# When does the pair integral stop changing?

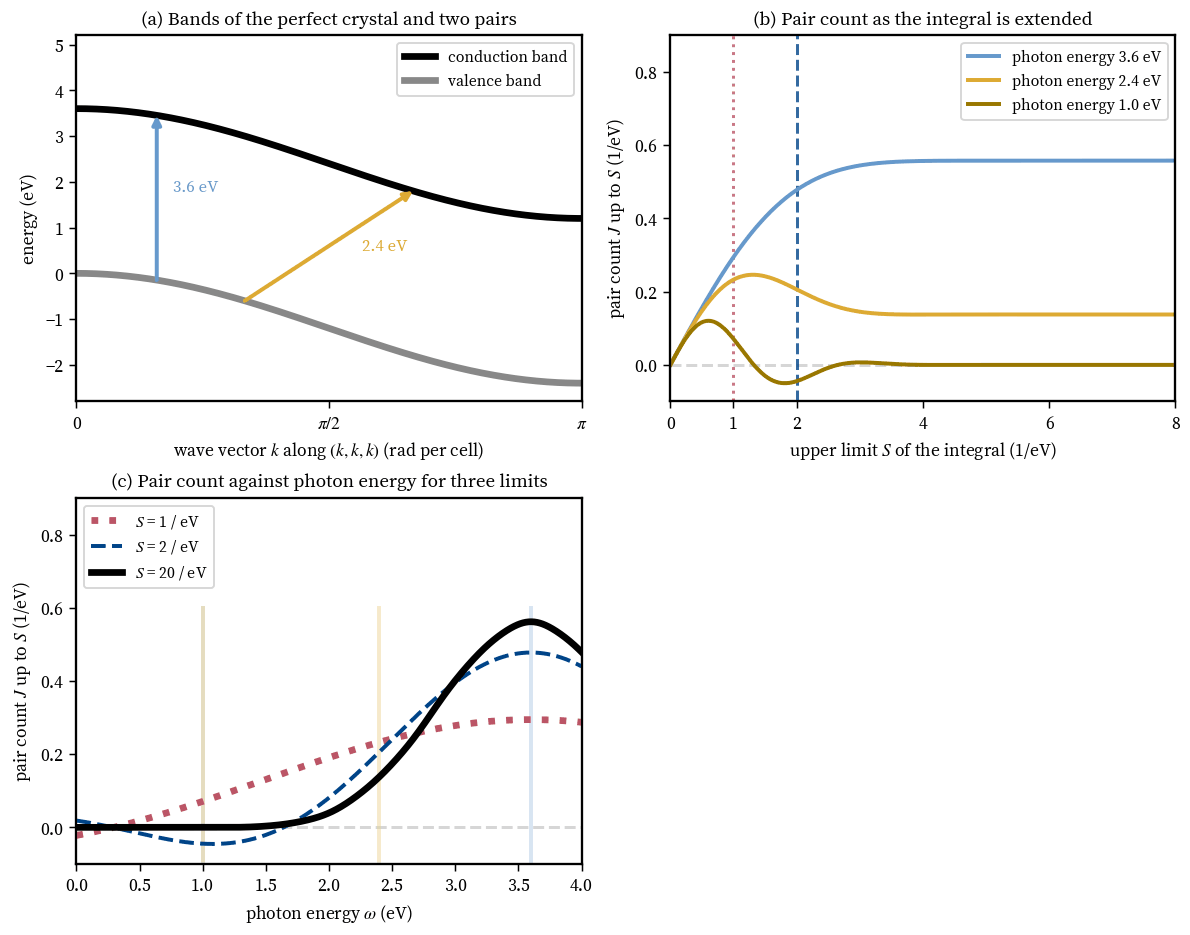

A model crystal with independent electrons has the two bands in panel (a), both with hopping $t=0.2$ eV. Its pair count $J(\omega)$ is the density, per unit energy, of valence–conduction pairs separated by $\omega$, with no condition on momentum. It is computed as

$$J(\omega)=\frac1\pi\int_0^S\cos[(\omega-D)s]\,J_0(2ts)^6\,ds,$$

where $D$ is the vertical gap, $J_0$ is a Bessel function and $S$ should be large. Take $S=20$/eV as converged.

## Exercise

A program calculates $J$ with $S=1$/eV, doubles $S$, and accepts the result wherever the two values agree.

1. At which photon energies in panel (c) do the two values coincide exactly? How accurate is the accepted result at each?
2. Use the integrand and panel (b) to explain what happens at the higher of these energies.
3. Choose a safer $S$ from panel (b). What should replace it if $t$ is halved?

## Solution

**1.** Look for crossings of the dotted and dashed curves. There are two, near 0.3 and 2.5 eV. At the lower one the black curve passes through the same point: the result is zero, as it must be below the indirect gap. At the upper one both short integrals give about 0.24/eV, while the black curve lies near 0.17/eV. The accepted value is about 40% too high.

**2.** The slope of each curve in panel (b) is the integrand at $s=S$, divided by $\pi$. The vertical arrow in panel (a) gives $D$, so at 2.5 eV the detuning is $D-\omega=1.1$ eV. The cosine first changes sign at

$$S=\frac{\pi}{2\times1.1\ \text{eV}}\approx1.4/\text{eV},$$

between the two limits tested. The running integral therefore rises, turns and comes back down to its earlier value. The yellow curve, at the nearby energy of 2.4 eV, shows almost the same hump between the two vertical lines. Beyond the dashed line it keeps falling: the agreement compares two sides of a maximum, not two points on a plateau.

**3.** All three curves in panel (b) are flat to the eye from about $S=4$/eV. The photon energy sets where they turn, but the common factor $J_0(2ts)^6$ damps them all. At $s=2$/eV this factor is still $J_0(0.8)^6\approx0.37$; at $s=4$/eV it is $J_0(1.6)^6\approx0.009$.

The factor depends only on the product $ts$. Halving $t$ therefore requires $S\approx8$/eV for the same damping. Narrower bands give a sharper spectrum, and a sharper spectrum needs a longer integral.

A sound stopping rule thus checks the damping factor as well as the change in $J$.